# What to determine next for heated metal in a stiff host

The goal is to predict the pressure rise in a buried copper-like line heated from 300 K to 400 K. The present estimate is linear and elastic, with rounded inputs and spheres standing in for the line. Three pieces of work could improve it, and each acts on a different part of the diagram.

**Option A: phonon frequencies at several volumes.** These give the Grüneisen parameter $\gamma$, which sets the thermal pressure. The black line uses $\gamma = 2.48$, from a model with constant Poisson ratio; real copper has roughly 2. At fixed bulk modulus, that change shifts the black line down parallel to itself, and every marker slides towards the origin along its own ray. All three pressures fall by about 20%, and their order stays the same.

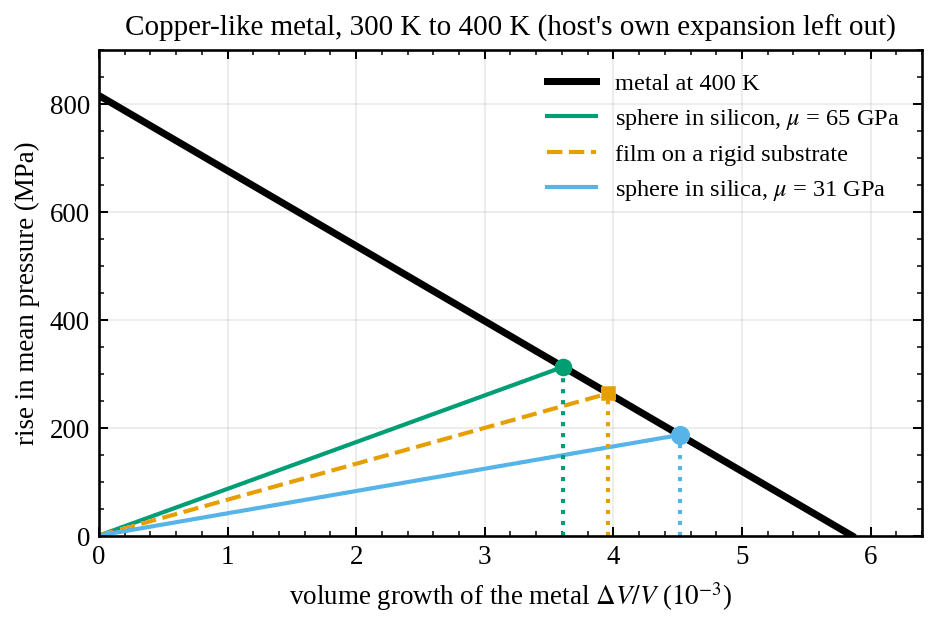

**Option B: the host's shear modulus $\mu$, from sound speeds.** This tilts a ray. For a small change in $\mu$, the fractional change in pressure is smaller by the factor

$$\frac{\Delta V/V \text{ at the marker}}{\Delta V/V \text{ where the black line meets zero}}.$$

For silica the dotted line gives $4.5/5.9 \approx 0.76$, so a 10% error in $\mu$ costs nearly 8% in pressure, or 14 MPa. For silicon the teal dotted line gives about 6%, but of a higher pressure: 19 MPa. Both hosts therefore need a reliable $\mu$. Crystalline silicon already has one; a deposited dielectric can differ widely from bulk silica, so the measurement belongs there.

**Option C: an elastic finite-element calculation of the real cross-section.** A rigid enclosure on all sides would hold the metal at the left end of the black line. Keep the rigid support but free the top surface, and the metal moves to the orange square, with about a third of that pressure. The slope of the dashed ray shows how much restraint is left:

$$\frac{265\ \text{MPa}}{4.0\times10^{-3}} \approx 66\ \text{GPa}.$$

A spherical host gives a slope of $4\mu/3$, so this corresponds to $\mu \approx 50$ GPa. That is the shear modulus of the metal itself, for its bulk modulus of 139 GPa and Poisson ratio of 0.34. In mean pressure, the film on a rigid base matches a sphere buried in a host as stiff in shear as the metal. The individual stresses differ, since the film carries none normal to its surface, and only option C supplies them for a line.

**Order of work**

1. If any face of the line is exposed, start with C. Include the host's thermal expansion, which is omitted here and would lower the pressure. Test the code on a wide film with a rigid, non-expanding base: it must land on the orange square.
2. If the line is fully enclosed in a poorly characterised dielectric, start with B. Near silica's stiffness, an uncertainty in $\mu$ of about a quarter matters as much as the doubt about $\gamma$.
3. If geometry and host are both well known, start with A. Its correction then carries over to every design, by the same factor wherever the host's own expansion is negligible.